# SCAILD and a mode's own quartic term: H in Pd

## Model and conventions

One H atom, mass $m=$ 1.008 amu, sits at an octahedral site of fcc Pd. Assumed: the Pd atoms stay at rest, and the potential ends at fourth order.

Mass-weighted coordinates: $Q_i=\sqrt m\,u_i$, $i=x,y,z$ along the cube axes. Inversion removes odd terms. Cubic symmetry leaves one quadratic and two quartic invariants:

$$V=\tfrac12\omega_0^2\sum_i Q_i^2+\tfrac g4\sum_i Q_i^4+\tfrac{\kappa}{2}\sum_{i<j}Q_i^2Q_j^2 .$$

The force on $Q_x$ is

$$F_x=-\frac{\partial V}{\partial Q_x}=-\omega_0^2Q_x-gQ_x^3-\kappa Q_x(Q_y^2+Q_z^2).$$

Assumed parameters:

- $\hbar\omega_0=$ 50 meV
- $m^2g=$ 4 eV/Å$^4$
- $m^2\kappa=$ 1 eV/Å$^4$

Temperature: $T=$ 300 K. All frequencies below belong to this model.

**SCHA** (self-consistent harmonic approximation). The trial state is a thermal harmonic oscillator. Its coordinate distribution is Gaussian, with variance

$$\sigma^2=\frac{\hbar(n+\frac12)}{\omega}=\frac{\hbar}{2\omega}\coth\frac{\hbar\omega}{2k_BT},\qquad n=\frac1{e^{\hbar\omega/k_BT}-1}.$$

Minimising the Gibbs–Bogoliubov free energy over $\omega$ gives $\omega^2=\langle\partial^2V/\partial Q_x^2\rangle_G$. The subscript $G$ marks the Gaussian average.

**SCAILD** (self-consistent ab initio lattice dynamics), in its fixed-amplitude form:

1. Displace every mode by $Q_i=s_iA_i$, with independent signs $s_i=\pm1$ of equal probability and $A_i^2=\hbar(n_i+\frac12)/\omega_i$.
2. Project the forces: $\omega_i^2=-\langle F_i/Q_i\rangle_\pm$.
3. Recompute $A_i$ and repeat until $\omega_i$ is stationary.

**Question.** What is the SCHA quantum $\hbar\omega$ of the H vibration?

## Attempt (wrong)

> **This attempt is wrong. Its answer is not the SCHA quantum.**
>
> **A1.** By cubic symmetry take one amplitude $A$ for all three modes. The signs give $\langle Q_i\rangle_\pm=0$ and $\langle Q_iQ_j\rangle_\pm=A^2\delta_{ij}$.
>
> **A2.** These are the mean and variance of the thermal Gaussian. So random signs sample that Gaussian, and
> $$-\langle F_x/Q_x\rangle_\pm=\langle\partial^2V/\partial Q_x^2\rangle_G .$$
>
> **A3.** Insert the force:
> $$\omega^2=\omega_0^2+(g+2\kappa)A^2 .$$
>
> **A4.** Iterate from $\hbar\omega_0=$ 50 meV. The next quanta are 62.3 meV, 59.1 meV and 59.8 meV. The fixed point is 59.6 meV.
>
> **A5.** By A2 this fixed point is the SCHA result: $\hbar\omega_{\rm SCHA}=$ 59.6 meV.

## Symptom

The three modes are degenerate, so any orthonormal set of axes is an equally valid set of modes. Turn two of them by an eighth of a full turn:

$$Q_p=\frac{Q_x+Q_y}{\sqrt2},\qquad Q_r=\frac{Q_x-Q_y}{\sqrt2},\qquad Q_z .$$

In these coordinates:

- the own quartic coefficient of $p$ and of $r$ is $(g+\kappa)/2$ in place of $g$;
- the $p$–$r$ coupling is $(3g-\kappa)/2$ in place of $\kappa$;
- the couplings to $z$ remain $\kappa$.

Apply the same signs and the same $A$ to the new modes:

$$\omega_p^2=\omega_r^2=\omega_0^2+(2g+\kappa)A^2,\qquad \omega_z^2=\omega_0^2+(g+2\kappa)A^2 .$$

At the amplitude of the fixed point in A4 this gives 63.9 meV for $p$ and $r$, but 59.6 meV for $z$. For $g\ne\kappa$ the triplet splits, although the site is cubic.

A Gaussian with equal variances is isotropic and cannot depend on the choice of axes. Hence the signs do not sample it.

A second sign is the scatter. All eight sign patterns return the same $-F_x/Q_x$. Under Gaussian draws this ratio contains $gQ_x^2$ and varies from draw to draw.

## Faulty line

**A2.** Equal mean and variance do not make equal distributions. The quartic force needs fourth moments:

| moment | fixed amplitude, random signs | Gaussian, $\sigma^2=A^2$ |
|---|---|---|
| $\langle Q_x^2\rangle$ | $A^2$ | $A^2$ |
| $\langle Q_x^2Q_y^2\rangle$ | $A^4$ | $A^4$ |
| $\langle Q_x^4\rangle$ | $A^4$ | $3\sigma^4$ |

The coupling between different modes uses the second row and comes out right. The mode's own term uses the third row and comes out at one third.

A3 is a correct evaluation of the left side of A2. The equality with the right side fails.

## Mended derivation

**M1.** For a Gaussian of variance $\sigma^2$, integration by parts gives $\langle Q_xf\rangle_G=\sigma^2\langle\partial f/\partial Q_x\rangle_G$ for polynomial $f$. With $f=\partial V/\partial Q_x=-F_x$:

$$\Big\langle\frac{\partial^2V}{\partial Q_x^2}\Big\rangle_G=-\frac{\langle Q_xF_x\rangle_G}{\langle Q_x^2\rangle_G}.$$

**M2.** Insert the force and the Gaussian moments:

$$-\frac{\langle Q_xF_x\rangle_G}{\sigma^2}=\omega_0^2+g\,\frac{3\sigma^4}{\sigma^2}+2\kappa\,\frac{\sigma^4}{\sigma^2}=\omega_0^2+(3g+2\kappa)\sigma^2 .$$

**M3.** Compare with A3 at equal variance, $\sigma^2=A^2$:

$$\omega^2_{\rm SCAILD}-\omega^2_{\rm SCHA}=-2gA^2 .$$

**M4.** Scale by $\omega_0$. Let $w=\omega/\omega_0$, $b=\hbar\omega_0/2k_BT$, $\lambda=g\hbar/2\omega_0^3$ and $\mu=\kappa\hbar/2\omega_0^3$. Then

$$w^2=1+C\,\frac{\coth(bw)}{w},\qquad C_{\rm SCAILD}=\lambda+2\mu,\qquad C_{\rm SCHA}=3\lambda+2\mu .$$

For $C>0$ the left side rises with $w$ and the right side falls, so there is one positive root. The root grows with $C$. For $g>0$ and $\kappa\ge0$, SCAILD therefore lies below SCHA.

Here $\lambda=$ 0.275, $\mu=$ 0.0688 and $b=$ 0.967. The SCHA root gives

$$\hbar\omega_{\rm SCHA}=\text{67.6 meV}.$$

**Changing the draws alone does not mend the scheme.** With Gaussian draws the mean of the ratio is

$$-\langle F_x/Q_x\rangle_G=\omega_0^2+(g+2\kappa)\sigma^2,$$

which is the right side of A3 again. The projection must be the ratio of means, $-\langle Q_xF_x\rangle/\langle Q_x^2\rangle$. At fixed amplitude the two projections coincide, because $Q_x^2=A^2$ in every pattern.

**A discrete repair.** Draw each mode independently:

- $Q=0$ with probability $2/3$;
- $Q=+\sqrt3\,\sigma$ and $Q=-\sqrt3\,\sigma$ with probability $1/6$ each.

Then $\langle Q^2\rangle$ and $\langle Q^4\rangle$ equal those of the Gaussian. With the ratio of means, this rule reproduces M2 for the quartic potential.

## Size of the error for H in Pd

| | SCAILD, fixed amplitude | SCHA |
|---|---|---|
| factor of the variance in $\omega^2$ | $g+2\kappa$ | $3g+2\kappa$ |
| $\hbar\omega$ (meV) | 59.6 | 67.6 |
| rms displacement along one axis (Å) | 0.206 | 0.189 |

- The SCAILD quantum is too low by 7.92 meV, or 11.7 % of the SCHA value.
- At equal variance the missing share of the quartic term is $2g/(3g+2\kappa)$, here 57.1 %.
- Self-consistency offsets part of the loss. The lower frequency raises the variance, so $A^2>\sigma^2$ at the two fixed points, and
$$\omega_{\rm SCHA}^2-\omega_{\rm SCAILD}^2=2gA^2-(3g+2\kappa)(A^2-\sigma^2)<2gA^2 .$$

## Why a larger cell does not help here

Take a ring of $N$ equal wells, $N$ odd, with translation-invariant harmonic coupling. Let $q_l$ be the mass-weighted displacement in well $l$, and let the quartic energy be $\frac c4\sum_l q_l^4$. Expand in real orthonormal modes, $q_l=\sum_k e_{lk}Q_k$.

Averaging over independent signs leaves the paired terms:

$$-\Big\langle\frac{F_k}{Q_k}\Big\rangle_\pm^{\rm quartic}=c\sum_l\Big[e_{lk}^4A_k^2+3e_{lk}^2\sum_{k'\ne k}e_{lk'}^2A_{k'}^2\Big].$$

The Gaussian average has $3e_{lk}^4$ in place of $e_{lk}^4$. The deficit at equal variances is

$$2cA_k^2P_k,\qquad P_k=\sum_l e_{lk}^4 .$$

**Extended modes.** For $e_{lk}=\sqrt{2/N}\cos(2\pi kl/N)$ with $1\le k\le(N-1)/2$, and for its sine partner, $P_k=\frac{3}{2}\,\frac{1}{N}$. The two partners have equal variance, so $\langle q_l^2\rangle_G=\bar\sigma^2=\frac1N\sum_k\sigma_k^2$ is the same in every well. The full SCHA quartic term is then $3c\bar\sigma^2$. The missing share is

$$\frac{2c\sigma_k^2P_k}{3c\bar\sigma^2}=\frac{\sigma_k^2}{N\bar\sigma^2}.$$

If $\sigma_k^2/\bar\sigma^2$ stays bounded as $N$ grows, the share falls as $1/N$. The uniform mode has $P=1/N$ and the same scaling.

**Localised mode.** A mode confined to one well has $P=1$ for every $N$. The H modes are of this kind: with the Pd atoms at rest, each mode vector lies on the H atom alone. Adding Pd atoms to the cell leaves the vector, $P=1$ and the deficit $2gA^2$ unchanged.

**Result.** For a quartic potential, fixed-amplitude SCAILD gives the SCHA couplings between different modes, but $gA^2$ instead of $3gA^2$ for a mode's own term. In the H model this lowers the quantum from 67.6 meV to 59.6 meV, whatever the size of the cell.

The plot below shows both quanta of the H vibration against $m^2g$, with $\hbar\omega_0=$ 50 meV, $m^2\kappa=$ 1 eV/Å$^4$ and $T=$ 300 K held fixed. The curves meet at $g=0$, where only the couplings between different modes remain, and SCAILD falls further below SCHA as $g$ grows.

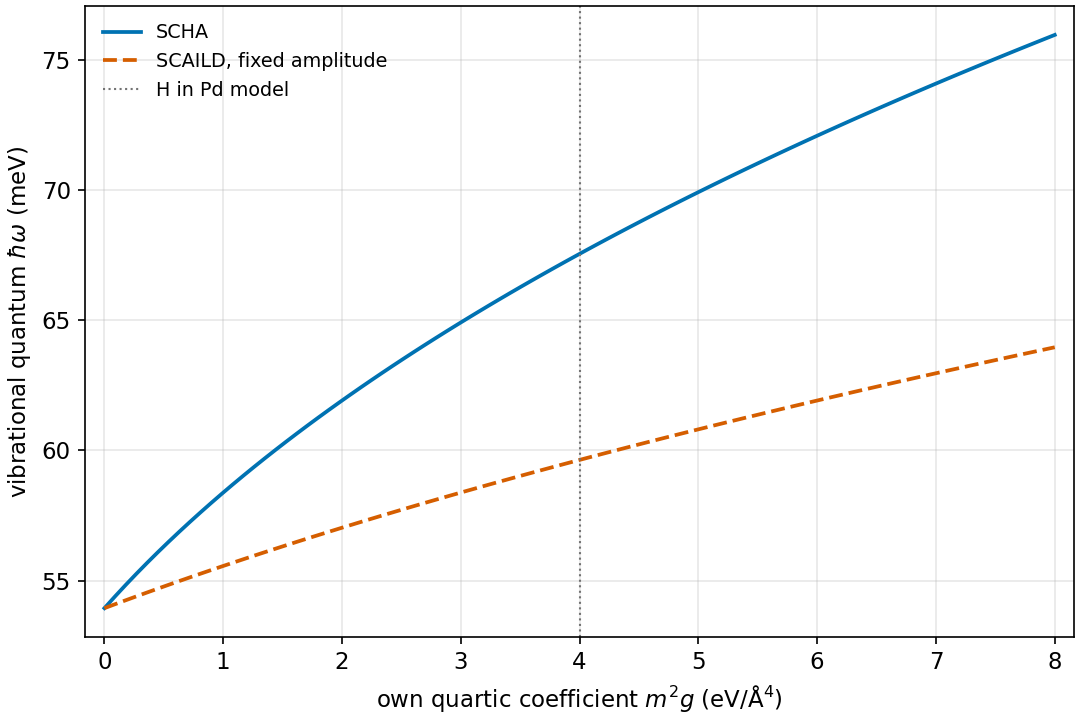

